# How the wall contact density responds: a molten-metal model

A molten wiring metal fills a trench and touches an inert liner. Model the melt as hard spheres at packing fraction $\eta=$ 0.45, with an assumed sphere diameter $d=$ 0.23 nm and an assumed temperature $T=$ 1400 K. Model the liner as a flat hard wall. **If one condition is changed, does the density of spheres touching the wall rise or fall, and by how much?**

Six changes are treated below. Each starts again from this reference state, and all results belong to the model.

## The tool: force balance at the wall

Let $z$ be the distance of a sphere centre from its plane of closest approach, $\rho(z)$ the number density of centres, and $V(z)$ the wall potential. The fluid is classical and in equilibrium, and $k$ is Boltzmann's constant.

Consider the fluid between the wall and a plane deep in the bulk. Forces between its own particles cancel in pairs. The wall pushes it outward with force $-\int\rho V'\,dz$ per area, and the bulk beyond the plane pushes back with the pressure $p$. Hence

$$p=-\int \rho(z)\,V'(z)\,dz .$$

For a hard wall, write $\rho=y\,e^{-V/kT}$, where $y(z)$ is continuous across the wall plane. Then $-\rho V'=kT\,y\,\frac{d}{dz}e^{-V/kT}$. The exponential steps from 0 to 1 at $z=0$, so the integral gives

$$p=kT\rho(0^+).$$

This is the contact theorem. Attraction between the particles may change $p$, but it leaves the form of the theorem intact.

For the reference fluid, use the Carnahan-Starling pressure:

$$p=\rho kT\,Z(\eta),\qquad Z=\frac{1+\eta+\eta^2-\eta^3}{(1-\eta)^3},\qquad \rho=\frac{6\eta}{\pi d^3}.$$

Here $\rho$ without an argument is the bulk density. The numbers are $\rho=$ 70.6 nm⁻³, $Z=$ 9.38 and $p=$ 12.8 GPa. The contact density is $\rho(0^+)=Z\rho=$ 663 nm⁻³. This large pressure belongs to spheres without cohesion; change 4 adds cohesion.

## Change 1: pack the spheres more tightly

The packing fraction rises from 0.45 to 0.46 at fixed $T$ and $d$.

**Reasoning.** The contact density is $Z\rho$. Both factors grow with packing, so it must rise by a larger fraction than the bulk density does.

**Calculation.** For a small change, the ratio of the two fractional changes is

$$S=\frac{d\ln(\eta Z)}{d\ln\eta}=\frac{1+4\eta+4\eta^2-4\eta^3+\eta^4}{(1-\eta)(1+\eta+\eta^2-\eta^3)}.$$

At the reference state $S=$ 3.83. The bulk density rises by 2.22 percent, so the linear estimate for the contact density is a rise of 8.50 percent. Evaluating $\eta Z$ at both packings gives 8.90 percent. The finite result is larger than the linear one because $\eta Z$ curves upward.

## Change 2: heat at fixed density

The temperature rises from 1400 K to 1540 K in a closed, rigid volume. The diameter $d$ stays fixed.

**Reasoning.** Hard spheres have no energy scale against which $kT$ could be compared. Heating speeds up the collisions with the wall, but it does not rearrange the spheres.

**Calculation.** The pressure is proportional to $T$ at fixed $\eta$, so it rises by 10.0 percent. In $\rho(0^+)=p/kT$ this factor cancels. The contact density does not change.

## Change 3: heat at fixed pressure

The temperature rises by the same amount, but the fluid may now expand so that $p$ keeps its reference value.

**Reasoning.** Each contact now delivers more momentum, so fewer contacts are needed to carry the same pressure. The contact density falls. The bulk density falls too, but by a smaller fraction, because $S>1$: a modest expansion relieves a larger fraction of the pressure.

**Calculation.** The theorem gives the contact density without an equation of state:

$$\frac{\rho_{\rm new}(0^+)}{\rho_{\rm old}(0^+)}=\frac{T_{\rm old}}{T_{\rm new}} .$$

This is a fall of 9.09 percent. The bulk does need the equation of state. Constant pressure requires

$$\eta_{\rm new}Z(\eta_{\rm new})=\eta Z(\eta)\,\frac{T_{\rm old}}{T_{\rm new}},$$

whose solution is $\eta_{\rm new}=$ 0.439. The bulk density therefore falls by 2.50 percent.

Changes 2 and 3 show why "heat the melt" is an incomplete question: the answer depends on what is held fixed.

## Change 4: switch on cohesion

Add a finite-range attraction between the particles, but none between particles and wall. Keep the bulk density and temperature, and choose the attraction so that the bulk pressure falls to an assumed 0.1 MPa.

**Reasoning.** A particle at the wall has attracting neighbours on the fluid side and none behind it. They pull it inward. Contact should become rarer, even though the bulk is as dense as before.

**Calculation.** The contact theorem still holds, now with the new pressure:

$$\rho(0^+)=\frac{p_{\rm new}}{kT}.$$

This gives 0.00517 nm⁻³, less than one ten-thousandth of the bulk density. A dense liquid can thus have a nearly empty contact plane at a hard wall. The hard-sphere pressure must not be inserted here; the theorem asks for the total pressure.

## Change 5: bend the wall

Replace the flat wall by a hard spherical inclusion surrounded by melt, with bulk density and temperature fixed. Let $R$ be its exclusion radius, measured from the centre of the inclusion to the centre of a touching fluid sphere. Take $R=$ 2.3 nm.

**Reasoning.** In the limit $R\to0$ the inclusion excludes nothing, and the contact density is the bulk value $\rho$. At a flat wall it is $Z\rho$, which is larger. This suggests that bending the wall into a convex shape lowers the contact density.

**Calculation.** Let $P_0(R)$ be the probability that a spherical region of radius $R$ contains no centres. The work to create the cavity is $W=-kT\ln P_0$. Enlarging an empty cavity by $dR$ requires the next shell to be empty too, so

$$\frac{dW}{dR}=4\pi R^2kT\rho(R^+).$$

Define the interfacial free energy $\gamma(R)$ per area at the exclusion surface by $W=\frac{4\pi}{3}R^3p+4\pi R^2\gamma(R)$. Differentiation gives

$$kT\rho(R^+)=p+\frac{2\gamma}{R}+\frac{d\gamma}{dR}.$$

To obtain a number, assume $\gamma(R)=\gamma_\infty+\gamma_1/R+\gamma_2/R^2$ for $R\ge d/2$. The $\gamma_2$ terms cancel, and with $x=R/d$

$$\frac{\rho(R^+)}{\rho}=Z+\frac{b}{x}+\frac{c}{x^2},\qquad b=\frac{2\gamma_\infty}{\rho kTd},\qquad c=\frac{\gamma_1}{\rho kTd^2}.$$

Two conditions fix $b$ and $c$:

- **At $R=d/2$** the cavity can hold at most one centre. Thus $P_0=1-\frac{4\pi}{3}R^3\rho$ up to this radius, and the contact ratio there is $G_1=1/(1-\eta)$.
- **At $R=d$** the inclusion acts like another fluid sphere. The virial equation for hard spheres, $Z=1+4\eta G_2$, gives the contact ratio $G_2=(Z-1)/(4\eta)$.

Solving the two linear equations yields

$$b=\tfrac12(4G_2-G_1-3Z),\qquad c=\tfrac12(G_1-2G_2+Z).$$

Here $b=$ −5.67 and $c=$ 0.943. The contact density falls by 5.94 percent relative to the flat wall. Halving $R$ makes the fall 11.7 percent. That is a little less than twice as much, because the positive $c$ term opposes the $b$ term.

How small must the inclusion be for its curvature to matter strongly? The plot shows the ratio $\rho(R^+)/\rho$ from $R=d/2$ upward, with $\eta=$ 0.45 and $d=$ 0.23 nm held fixed. At $R=d$ the contact density is only 49.6 percent of its flat-wall value, and it climbs towards that value as the inclusion grows.

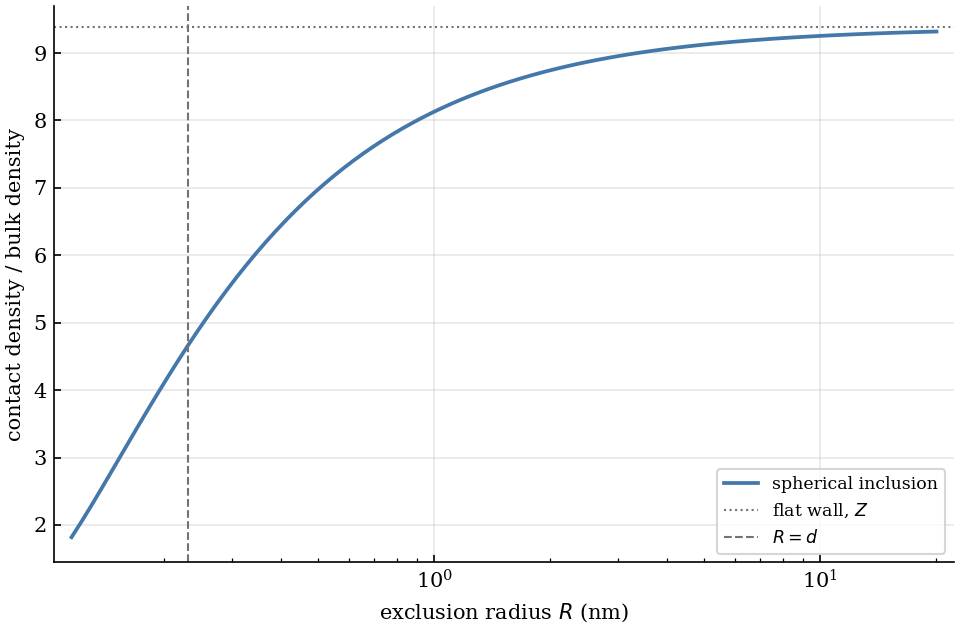

The negative $b$ means a negative $\gamma_\infty$, namely −0.890 N/m. Its sign depends on the dividing surface. Moving that surface by $d/2$, from the plane of closest centres to the physical wall, adds $pd/2$ and gives 0.583 N/m. Formulas for $\gamma$ from the two conventions must not be mixed.

## Change 6: charge the wall

This change needs mobile ions, so use a companion model: charged hard spheres of equal diameter, neutral in bulk, in a medium of assumed relative permittivity $\varepsilon=$ 2. The wall has the same permittivity. Hold the bulk pressure at the reference $p$. At an uncharged wall, the total contact density $\sum_i\rho_i(0^+)$ is then the reference value $p/kT$. Now give the flat wall an assumed charge per area $\sigma=$ 0.3 C/m².

**Reasoning.** The fluid acquires the opposite charge, $-\sigma$ per area, and is pulled towards the wall. More contacts are needed to balance this pull. Reversing the sign of $\sigma$ also reverses the fluid charge, so the attraction remains.

**Calculation.** The charged wall produces the field $\sigma/(2\varepsilon\varepsilon_0)$ in the fluid. Acting on the charge $-\sigma$, it pulls with force $\sigma^2/(2\varepsilon\varepsilon_0)$ per area. Force balance becomes

$$p=kT\sum_i\rho_i(0^+)-\frac{\sigma^2}{2\varepsilon\varepsilon_0}.$$

The electrical term is 2.54 GPa, so the total contact density rises by 19.8 percent. Doubling $\sigma$ would make the rise four times as large.

## The responses side by side

| Change | Held fixed | New contact density / reference |
|---|---|---|
| Packing fraction to 0.46 | $T$, $d$ | 1.09 |
| Temperature to 1540 K | bulk density | 1 |
| Temperature to 1540 K | pressure | 0.909 |
| Cohesion, pressure to 0.1 MPa | bulk density, $T$ | 7.80 × 10⁻⁶ |
| Convex wall, $R=$ 2.3 nm | bulk density, $T$ | 0.941 |
| Wall charge 0.3 C/m² | pressure, $T$ | 1.20 |

For a flat hard wall without charge, the whole prediction reduces to one question: what happens to $p/kT$? Curvature adds the interfacial terms to $p$, and wall charge adds the electrical pull.